# Choosing a Gaunt factor for thermal bremsstrahlung

**Problem.** Ionized hydrogen at $T=5$ keV radiates with a spectrum proportional to $e^{-x}\,\bar g(x)$, where $x=\omega/T$, $\omega$ is the photon energy and $\bar g$ the thermally averaged Gaunt factor. The data sheet divides three simple forms of $\bar g$ by the full nonrelativistic Born result for fixed ions.

(a) Which form would you use at 0.5, 2.5 and 15 keV, if 10% error is allowed?
(b) If you switch between forms to cover the whole spectrum, where do you switch, and where is the result worst?
(c) Which form would you use for the total power?

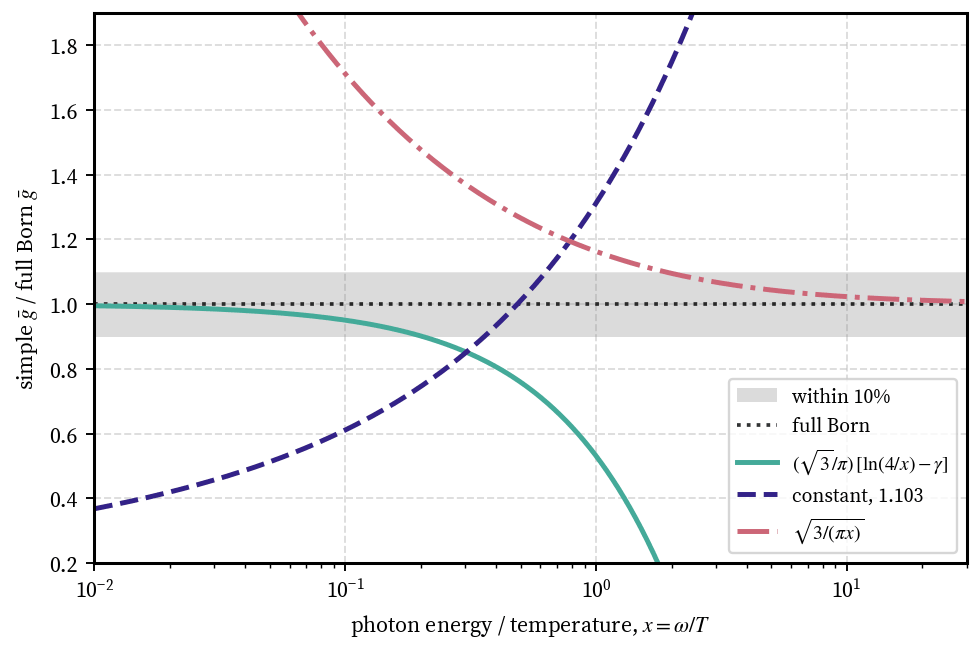

**Solution.**

**(a)** The energies correspond to $x=0.1$, $0.5$ and $3$. At each of them exactly one curve lies in the grey band: first the solid logarithm, then the dashed constant, then the dash-dotted root. Each form has its own job.

**(b)** The best form is the one closest to the dotted line. Solid and dashed meet below that line, dashed and dash-dotted above it. At each meeting point the two errors are equal in size and sign, so these are the places to switch: $x\approx0.3$ and $x\approx0.8$, or about 1.5 and 4 keV. The patched formula is worst at the second switch. Read the error there from the height of the crossing above 1; it breaks the 10% limit.

The band measures distance from the Born result, which itself omits the Coulomb distortion of the electron waves. At 5 keV photon energy ($x=1$) that distortion raises $\bar g$ by 8%. The root, at about 1.16 on the figure, is then high by only $1.16/1.08\approx1.07$: two errors partly cancel.

**(c)** The total power is proportional to $\int_0^\infty e^{-x}\bar g\,dx$, and the weight $e^{-x}$ is positive. A curve that stays on one side of the dotted line therefore cannot give the right total. Only one of the three crosses it, so only the constant is a candidate. The integrals settle the matter:

| form | $\int_0^\infty e^{-x}\bar g\,dx$ | divided by Born |
|---|---|---|
| logarithm | $(\sqrt3/\pi)\ln 4$ | $\ln 2\approx0.69$ |
| constant | $2\sqrt3/\pi$ | $1$ |
| root | $\sqrt3$ | $\pi/2\approx1.57$ |

(In the first row, the $\gamma$ in the formula cancels against $\int_0^\infty e^{-x}\ln x\,dx=-\gamma$.)

The constant gives the Born total exactly, because it *is* the mean of the Born $\bar g$ with weight $e^{-x}$. Its deficit at soft photon energies pays for its excess at hard ones.

**Result.** For a spectrum, choose by $x$: logarithm, constant, root. For the total power, take the constant, although it is nearly 40% too low at 0.5 keV and about twice too high at 15 keV.